## Diffraction profile of a nearly filled layer on Ge(001)

### Problem

A Ge(001) surface late in the filling of a layer is modelled by terraces on two levels along one coordinate $x$, which runs across straight steps. Upper terraces belong to the growing layer, and lower terraces are the gaps still open in it. The terrace lengths are independent and exponentially distributed, with these means:

- upper terraces: $A$ = 50 nm
- lower terraces: $B$ = 5 nm

The levels differ in height by $d$. An electron beam is scattered with momentum transfer $\hbar q$ along $x$ and $\hbar q_z$ along the surface normal. The wavevector $q$ includes the factor $2\pi$, so that a period $\Lambda$ corresponds to $q=2\pi/\Lambda$. During a scan of $q$ the phase $\varphi=q_z d$ is held fixed.

Scattering is kinematic, both levels scatter with the same amplitude per unit length, and the illuminated length tends to infinity. The instrument does not broaden the profile.

1. Derive the profile $I(q)$ and find the half-width at half-maximum of its diffuse part.
2. Find the weights of the spike and of the diffuse part at $\varphi=\pi$ and at $\varphi=\pi/2$.
3. A detector accepts $|q|\le Q$ with $Q$ = 0.05 nm$^{-1}$. Which fraction of the integrated intensity does it collect at $\varphi=\pi$? Which open fraction of the layer would follow if all of this were taken for the spike?
4. Later in the filling of the same layer, a profile at $\varphi=\pi$ has a spike weight of 0.80 and a diffuse half-width of 0.25 nm$^{-1}$. Find the new mean lengths.

### Solution

**Pair statistics.** Let $n(x)=1$ on upper and $n(x)=0$ on lower terraces. The fraction of the surface on the upper level is

$$\theta=\frac{A}{A+B}.$$

An exponential length distribution has no memory: an upper terrace ends within the next $dr$ with probability $dr/A$, and a lower one with probability $dr/B$, whatever length has already been passed. Let $u(r)$ be the probability that the point $x+r$ is on the upper level, given that $x$ is. For $r>0$,

$$\frac{du}{dr}=-\frac{u}{A}+\frac{1-u}{B},\qquad u(0)=1.$$

The solution is

$$u(r)=\theta+(1-\theta)e^{-\kappa r},\qquad \kappa=\frac1A+\frac1B.$$

The probability of finding the first point up and the second down is therefore

$$\theta\,[1-u(r)]=\theta(1-\theta)\left(1-e^{-\kappa r}\right).$$

The upper fraction is the same at both points, so the opposite sequence, first down and then up, has the same probability.

**Correlation function.** The scattered amplitude from a length $L$ is

$$F(q)=\int_0^L e^{-iqx}\,e^{-i\varphi n(x)}\,dx .$$

Define $I(q)$ as the limit of $\langle|F|^2\rangle/L$ for $L\to\infty$. It is the Fourier transform of the pair correlation:

$$I(q)=\int_{-\infty}^{\infty}C(r)\,e^{-iqr}\,dr,\qquad C(r)=\left\langle e^{-i\varphi[n(x+r)-n(x)]}\right\rangle .$$

Pairs on equal levels contribute 1. The two kinds of unequal pairs contribute $e^{i\varphi}$ and $e^{-i\varphi}$ with equal probability, so their sum is real. Hence

$$C(r)=1-2\theta(1-\theta)(1-\cos\varphi)\left(1-e^{-\kappa|r|}\right)=G+D\,e^{-\kappa|r|},$$

with the weights

$$D=2\theta(1-\theta)(1-\cos\varphi),\qquad G=1-D.$$

**Profile.** The constant $G$ transforms into a delta function. The exponential gives

$$2\int_0^\infty e^{-\kappa r}\cos(qr)\,dr=\frac{2\kappa}{\kappa^2+q^2}.$$

The profile is therefore

$$\boxed{I(q)=2\pi G\,\delta(q)+D\,\frac{2\kappa}{\kappa^2+q^2}}$$

Since $\int I\,dq/(2\pi)=C(0)=1$, $G$ and $D$ are the fractions of the integrated intensity in the spike and in the Lorentzian. The Lorentzian falls from $2D/\kappa$ at $q=0$ to half that value at $|q|=\kappa$. Its half-width is thus $\kappa=1/A+1/B$, which does not contain $q_z$. The normal momentum transfer enters through the weights.

**Part 1: half-width.** With the given lengths,

$\kappa$ = 1/(50 nm) + 1/(5 nm) = 0.0200 nm$^{-1}$ + 0.200 nm$^{-1}$ = **0.220 nm$^{-1}$**.

The share of the gaps in this sum is $(1/B)/\kappa=\theta$. Late in the filling, the short gaps thus set most of the width.

**Part 2: weights.** The upper fraction is

$\theta$ = 50 nm / (50 nm + 5 nm) = 0.909.

At $\varphi=\pi$ the factor $1-\cos\varphi$ is 2, so $D=4\theta(1-\theta)$ and $G=(1-2\theta)^2$. At $\varphi=\pi/2$ the factor is 1, so $D=2\theta(1-\theta)$.

| Phase $\varphi$ | Spike weight $G$ | Diffuse weight $D$ | Diffuse maximum $2D/\kappa$ (nm) | Half-width $\kappa$ (nm$^{-1}$) |
|---|---|---|---|---|
| $\pi/2$ | 0.835 | 0.165 | 1.50 | 0.220 |
| $\pi$ | 0.669 | 0.331 | 3.01 | 0.220 |

Going from $\pi/2$ to $\pi$ doubles the diffuse weight and leaves the half-width unchanged.

The diffuse part of $I(q)$ is plotted against $q$ for both phases, with $A$ = 50 nm and $B$ = 5 nm held fixed and the spike at $q=0$ left out. The curve for $\varphi=\pi$ is twice as high as that for $\varphi=\pi/2$ at every $q$, and both fall to half their maximum at the marked values $q=\pm\kappa$.

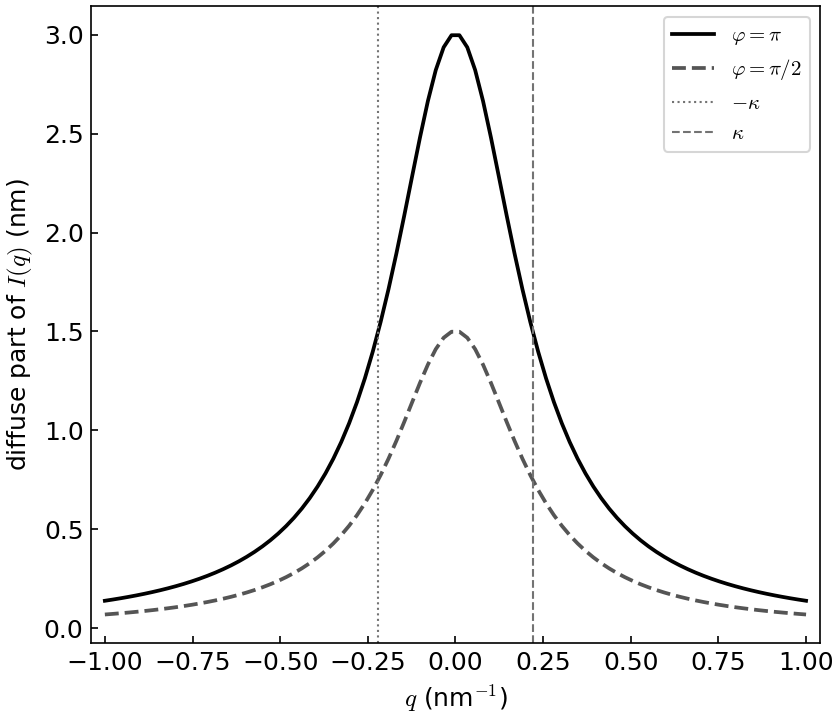

**Part 3: finite detector window.** The window collects the whole spike and the centre of the Lorentzian:

$$f=G+\frac{D}{2\pi}\int_{-Q}^{Q}\frac{2\kappa}{\kappa^2+q^2}\,dq=G+\frac{2D}{\pi}\arctan\frac{Q}{\kappa}.$$

The argument is $Q/\kappa$ = (0.05 nm$^{-1}$)/(0.220 nm$^{-1}$) = 0.227. At $\varphi=\pi$ this gives

$f$ = 0.669 + 0.0470 = **0.716**.

For $\theta>1/2$, the relation $G=(1-2\theta)^2$ gives the open fraction $1-\theta=(1-\sqrt G)/2$. Putting $f$ in place of $G$ yields 0.0768, whereas the model surface has an open fraction of 0.0909. The diffuse intensity inside the window thus makes the layer appear more complete than it is.

**Part 4: mean lengths from a profile.** The definitions of $\theta$ and $\kappa$ give $1/A=(1-\theta)\kappa$ and $1/B=\theta\kappa$. The spike weight at $\varphi=\pi$ does not distinguish $\theta$ from $1-\theta$. Late filling selects $\theta>1/2$, and therefore

$$\theta=\frac{1+\sqrt G}{2},\qquad A=\frac{1}{(1-\theta)\kappa},\qquad B=\frac{1}{\theta\kappa}.$$

The reading gives $\theta$ = 0.947, and with it

- $A$ = 1/(0.0528 × 0.25 nm$^{-1}$) = **75.8 nm**
- $B$ = 1/(0.947 × 0.25 nm$^{-1}$) = **4.22 nm**

Compared with the first surface, the mean upper terrace has become longer and the mean gap shorter. The Lorentzian has nevertheless become broader, because the increase of $1/B$ exceeds the decrease of $1/A$.